# Why does one sum over states give both the electronic rotational g factor and the Van Vleck susceptibility?

**Question.** My notes say that the electrons of a rotating closed-shell molecule carry a moment of inertia

$$I_e=2\sum_{n\neq 0}\frac{|\langle n|L_x|0\rangle|^2}{E_n-E_0},$$

that this gives an electronic rotational g factor $g_{\rm el}=-(m_p/m_e)\,I_e/I$, and that the same $I_e$ gives a paramagnetic susceptibility $\mu_0(e/2m_e)^2I_e$ per molecule, "about the same origin". How do these follow from the Schrödinger equation? Why is one quantity negative and the other positive, and what does the remark about the origin do? I have CO$_2$ in mind, turning about an axis perpendicular to its own.

---

**Answer.** Turning the nuclei and applying a magnetic field both perturb the electrons through the same operator, $L_x$. The two first-order responses therefore contain the same sum. The signs follow from the negative electron charge, which enters the g factor once and the susceptibility twice.

## Premises and conventions

- The molecule is linear, with its axis along $z$ when at rest. Its nuclei are held in a rigid frame that turns about the fixed $x$ axis through the centre of mass $O$, with angular velocity $\omega(t)$. The rotation is treated classically.
- There are $N$ electrons of charge $-e$, with $e>0$. For nuclei at rest their Hamiltonian $H_0$ is real, free of spin and free of magnetic fields. Its eigenstates are $|n\rangle$ with energies $E_n$, and sums over $n$ include the continuum.
- The ground state $|0\rangle$ is a non-degenerate spin singlet, separated from the other states by a gap. I write $\Delta_n=E_n-E_0$, and $\Delta_1>0$ is the smallest of these.
- $L_x=\sum_i(y_ip_{z,i}-z_ip_{y,i})$ is the electronic orbital angular momentum about $O$. It includes the factor $\hbar$.
- States and moments are kept to first order in $\omega$ or in the field $B$, energies to second order.
- The g factor is defined by $\mu=g\,\mu_N J/\hbar$, where $\mu$ and $J$ are the $x$ components of the magnetic moment and of the total angular momentum, and $\mu_N=e\hbar/2m_p$. A positive $g$ means that the moment is parallel to $J$. Units are SI.

One fact is needed throughout. Because $H_0$ is real and $|0\rangle$ is non-degenerate, its wavefunction can be chosen real. The operator $L_x$ is $-i\hbar$ times a real differential operator, so $\langle0|L_x|0\rangle$ is imaginary. It is also real, since $L_x$ is Hermitian. Hence

$$\langle 0|L_x|0\rangle=0 .$$

The same argument gives $\langle 0|P_y|0\rangle=0$ for the total electronic momentum $P_y=\sum_i p_{y,i}$.

## Step 1: go to the rotating frame

Let $\theta(t)$ be the angle turned, with $\dot\theta=\omega$, and let $R=e^{-i\theta L_x/\hbar}$. This operator rotates electronic wavefunctions by $\theta$, so the Hamiltonian with turned nuclei is $H(t)=RH_0R^\dagger$. Write the electronic state as $|\Psi\rangle=R|\varphi\rangle$. Since $i\hbar\dot R=\omega L_xR$, the Schrödinger equation becomes

$$\omega L_xR|\varphi\rangle+R\,i\hbar|\dot\varphi\rangle=RH_0|\varphi\rangle .$$

Multiply by $R^\dagger$ and use $R^\dagger L_xR=L_x$:

$$i\hbar|\dot\varphi\rangle=\left(H_0-\omega L_x\right)|\varphi\rangle. \tag{1}$$

The moving nuclei have been replaced by static ones plus the perturbation $-\omega L_x$. The angular momentum in the laboratory frame is $\langle\Psi|L_x|\Psi\rangle=\langle\varphi|L_x|\varphi\rangle$, so it can be evaluated directly with $|\varphi\rangle$.

## Step 2: the adiabatic first-order state

Start in $|0\rangle$ with the molecule at rest, and put

$$|\varphi\rangle=e^{-iE_0t/\hbar}\Big(|0\rangle+\sum_{n\ne0}c_n(t)|n\rangle\Big),\qquad \ell_n=\langle n|L_x|0\rangle .$$

The coefficient of $|0\rangle$ has no first-order change, because $\langle0|L_x|0\rangle=0$. Projecting (1) on $\langle n|$ gives, to first order,

$$i\hbar\dot c_n=\Delta_nc_n-\omega(t)\,\ell_n .$$

The solution that vanishes in the distant past is

$$c_n(t)=\frac{i\ell_n}{\hbar}\int_{-\infty}^{t}\omega(t')\,e^{-i\Delta_n(t-t')/\hbar}\,dt' .$$

Integrating by parts separates the part that follows the rotation from the part created by its change:

$$c_n(t)=\frac{\ell_n}{\Delta_n}\left[\omega(t)-\int_{-\infty}^{t}\dot\omega(t')\,e^{-i\Delta_n(t-t')/\hbar}\,dt'\right]. \tag{2}$$

Take the smooth start $\omega(t)=\tfrac12\omega\,[1+\operatorname{erf}(t/\tau)]$, for which $\dot\omega(t)=\omega e^{-t^2/\tau^2}/(\tau\sqrt\pi)$. Long after the start, the integral in (2) is the Fourier transform of a Gaussian, and

$$c_n(t)\to\frac{\omega\ell_n}{\Delta_n}\left[1-e^{-\Delta_n^2\tau^2/4\hbar^2}\,e^{-i\Delta_nt/\hbar}\right]. \tag{3}$$

The second term describes real transitions left behind by the start. Each of its amplitudes is reduced by at least the factor $e^{-\Delta_1^2\tau^2/4\hbar^2}$, which is exponentially small in $(\Delta_1\tau/\hbar)^2$. In the adiabatic limit $\Delta_1\tau/\hbar\to\infty$ it vanishes, while the first term remains:

$$c_n=\frac{\omega\,\ell_n}{\Delta_n}. \tag{4}$$

This remaining admixture of excited states is no transition. It is the adjustment of the ground state to steady rotation, and it disappears if $\omega$ is slowly brought back to zero.

Step 2 is illustrated by the figure, which shows the real part of $c_n(t)\,\Delta_n/(\omega\ell_n)$ from (2) for the smooth start, with $\Delta_n\tau/\hbar$ held at 1, 3 and 6, together with $\omega(t)/\omega$. After the fastest start the admixture keeps oscillating strongly about its steady value (4), while for the slowest it follows the angular velocity closely and settles there.

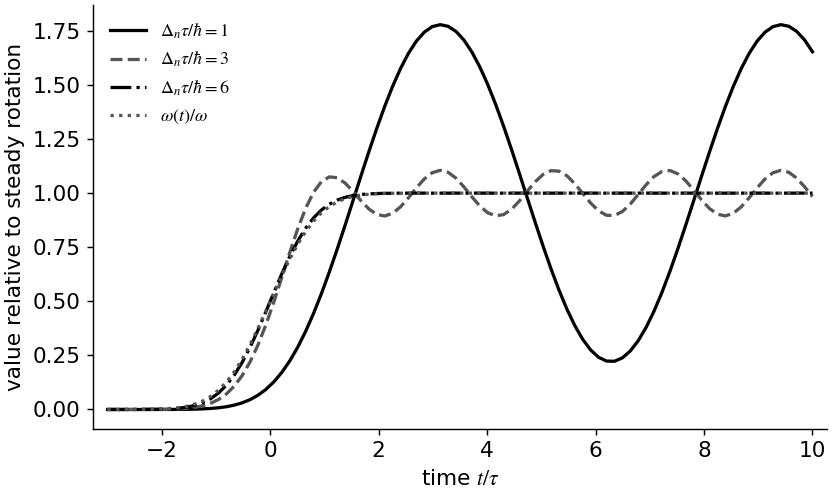

## Step 3: the electronic inertia

To first order in $\omega$, the cross terms between $|0\rangle$ and the admixture give

$$\langle L_x\rangle=\sum_{n\ne0}\left(c_n\ell_n^*+c_n^*\ell_n\right)=2\omega\sum_{n\neq0}\frac{|\ell_n|^2}{\Delta_n}=I_e\,\omega . \tag{5}$$

So $I_e$ is the ratio of electronic angular momentum to angular velocity. The energy gives the same inertia. After normalisation, to second order,

$$\langle H_0\rangle-E_0=\sum_{n\ne0}\Delta_n|c_n|^2=\omega^2\sum_{n\ne0}\frac{|\ell_n|^2}{\Delta_n}=\tfrac12I_e\omega^2 .$$

Every term in $I_e$ is non-negative, so $I_e\ge0$.

For rotation about the molecular axis the result is different. $L_z$ commutes with $H_0$, so the non-degenerate $|0\rangle$ is an eigenstate of $L_z$. Its eigenvalue equals $\langle0|L_z|0\rangle$, which is zero by the reality argument. Thus $L_z|0\rangle=0$, and the electronic inertia about the axis vanishes. The perpendicular direction carries the whole effect.

### A case with a single term

Consider one electron in the potential $\tfrac12m_e(\Omega_y^2y^2+\Omega_z^2z^2)$, with any separable confinement along $x$. With the ground-state function $\varphi_0\propto e^{-m_e(\Omega_yy^2+\Omega_zz^2)/2\hbar}$ in the $yz$ plane,

$$L_x\varphi_0=-i\,m_e(\Omega_y-\Omega_z)\,yz\,\varphi_0 .$$

The function $yz\,\varphi_0$ has one quantum in each direction and lies $\hbar(\Omega_y+\Omega_z)$ above the ground state. The sum therefore has one term. With $\langle y^2z^2\rangle=\hbar^2/(4m_e^2\Omega_y\Omega_z)$,

$$I_e=\frac{\hbar(\Omega_y-\Omega_z)^2}{2\,\Omega_y\Omega_z(\Omega_y+\Omega_z)} .$$

An electron distribution turning like a rigid body would have the inertia $m_e\langle y^2+z^2\rangle=\hbar(\Omega_y+\Omega_z)/(2\Omega_y\Omega_z)$. The ratio of the two is

$$\frac{I_e}{m_e\langle y^2+z^2\rangle}=\left(\frac{\Omega_y-\Omega_z}{\Omega_y+\Omega_z}\right)^2<1 .$$

A round potential, $\Omega_y=\Omega_z$, cannot drag the electron at all.

## Step 4: the rotational g factor

Let nucleus $a$ have charge $Z_ae$, mass $M_a$ and distance $d_a$ from the rotation axis. The total angular momentum is

$$J=(I_n+I_e)\,\omega=I\omega,\qquad I_n=\sum_aM_ad_a^2 .$$

Here $M_a$ is the mass of the bare nucleus, since the electrons are already counted in $I_e$.

An electron with angular momentum $L_x$ has the orbital moment $-(e/2m_e)L_x$. The singlet has no spin moment. With (5),

$$\mu_{\rm el}=-\frac{e}{2m_e}I_e\,\omega .$$

Insert this and $J=I\omega$ into the definition of the g factor:

$$g_{\rm el}=\frac{\hbar\,\mu_{\rm el}}{\mu_NJ}=-\frac{2m_p}{e}\,\frac{e}{2m_e}\,\frac{I_e}{I}=-\frac{m_p}{m_e}\frac{I_e}{I}. \tag{6}$$

The nuclei circulate as positive charges. Each contributes the moment $\tfrac12Z_ae\,d_a^2\,\omega$, so that

$$g_{\rm nuc}=\frac{m_p}{I}Q,\qquad Q=\sum_aZ_ad_a^2,$$

$$g=g_{\rm nuc}+g_{\rm el}=\frac{m_p}{I}\left(Q-\frac{I_e}{m_e}\right). \tag{7}$$

The total g factor is negative when $I_e>m_eQ$. The right-hand side is the inertia the electrons would have if $Z_a$ of them rode as points on each nucleus $a$.

## Step 5: the Van Vleck susceptibility

Now hold the nuclei still and apply a uniform field $B$ along $x$. Take the vector potential $\mathbf A=\tfrac12\mathbf B\times\mathbf r$, with $\mathbf r$ measured from the same point $O$. Replacing $\mathbf p_i$ by $\mathbf p_i+e\mathbf A(\mathbf r_i)$ in the kinetic energy gives

$$H=H_0+\frac{eB}{2m_e}L_x+\frac{e^2B^2}{8m_e}\sum_i(y_i^2+z_i^2). \tag{8}$$

The spin Zeeman term is proportional to the total spin and gives zero on a singlet.

The linear term in (8) is the perturbation $-\omega L_x$ of equation (1) with

$$\omega\;\to\;-\frac{eB}{2m_e}.$$

No new perturbation theory is needed. Equation (5) becomes $\langle L_x\rangle=-(eB/2m_e)I_e$. The corresponding moment is

$$\mu_{\rm para}=-\frac{e}{2m_e}\langle L_x\rangle=\left(\frac{e}{2m_e}\right)^2I_e\,B .$$

The charge now appears squared, once from the coupling to the field and once from the moment, so this contribution is positive. The quadratic term in (8) adds the diamagnetic moment $-(e^2B/4m_e)\langle\sum_i(y_i^2+z_i^2)\rangle$, which is a separate quantity.

For $\rho$ molecules per volume, all held perpendicular to the field, the paramagnetic magnetisation is $\rho\,\mu_{\rm para}$. To lowest order, with the magnetisation neglected beside $B/\mu_0$, the field strength is $B/\mu_0$. Dividing the resulting volume susceptibility by $\rho$ gives the susceptibility per molecule, which has the dimension of a volume:

$$\chi_{\rm para}=\mu_0\left(\frac{e}{2m_e}\right)^2I_e . \tag{9}$$

Eliminating $I_e$ between (6) and (9) gives the direct link, with $\mu_B=e\hbar/2m_e$:

$$\chi_{\rm para}=-\mu_0\,\frac{e^2I}{4m_em_p}\,g_{\rm el}=-\frac{\mu_0\,\mu_B\,\mu_N\,I}{\hbar^2}\,g_{\rm el}. \tag{10}$$

## Step 6: why the origin must be the same

Move the reference point from $O$ to $z=a$. The angular momentum becomes $L_x'=L_x+aP_y$. Let $Y=\sum_iy_i$ and $Z=\sum_iz_i$. From $[H_0,Y]=-i\hbar P_y/m_e$,

$$\langle n|P_y|0\rangle=\frac{im_e}{\hbar}\,\Delta_n\langle n|Y|0\rangle .$$

This cancels the energy denominators in the new terms of the sum. The missing $n=0$ terms are zero, so completeness turns what remains into commutators:

$$I_e'-I_e=\frac{im_e}{\hbar}\Big(2a\langle[L_x,Y]\rangle+a^2\langle[P_y,Y]\rangle\Big).$$

With $[L_x,Y]=i\hbar Z$ and $[P_y,Y]=-i\hbar N$,

$$I_e'=I_e-2am_e\langle Z\rangle+Nm_ea^2 . \tag{11}$$

Thus $I_e$ depends on the reference point. The rotation fixes that point at the centre of mass, and (10) holds when the vector potential in (8) is centred there too.

The total magnetic response does not depend on this choice. By (11), the paramagnetic moment per field changes by $(e^2/4m_e)(Na^2-2a\langle Z\rangle)$. In the diamagnetic term $z_i$ becomes $z_i-a$, and its moment per field changes by the opposite amount. The split into two parts depends on the origin, while their sum does not.

## Numerical illustration: a CO$_2$ model perpendicular to its axis

Take a symmetric O–C–O model with $Z=8$ for each oxygen nucleus. The carbon nucleus lies on the rotation axis and contributes to neither $I_n$ nor $Q$. The oxygen atomic mass is 15.995 amu, and subtracting eight electron masses gives the nuclear mass $M$. The C–O distance is assumed to be $d=$ 1.16 Å, and the total rotational g factor is assumed to be $g=$ −0.05. The results below belong to this model.

Here $I_n=2Md^2$ and $Q=16d^2$. Setting $I=I_n+I_e$ in (7) and solving for the electronic inertia gives

$$I_e=\frac{m_pQ-g\,I_n}{m_p/m_e+g}.$$

| Quantity | Value |
|---|---|
| Nuclear inertia $I_n$ | 43.03 amu Å² |
| Electronic inertia $I_e$ | 0.0130 amu Å² |
| Nuclear part $g_{\rm nuc}$ | 0.504 |
| Electronic part $g_{\rm el}$ | −0.554 |
| Susceptibility $\chi_{\rm para}$ per molecule, field perpendicular to the axis | 2.10 × 10⁻³³ m³ |
| The same per mole | 1.26 × 10⁻⁹ m³/mol |

The electronic inertia is 1.10 times the value $m_eQ$ for electrons riding on the nuclei. It exceeds that value, so the electronic moment outweighs the nuclear one and the total g factor is negative. The same $I_e$, inserted in (9), gives the positive paramagnetic susceptibility in the table.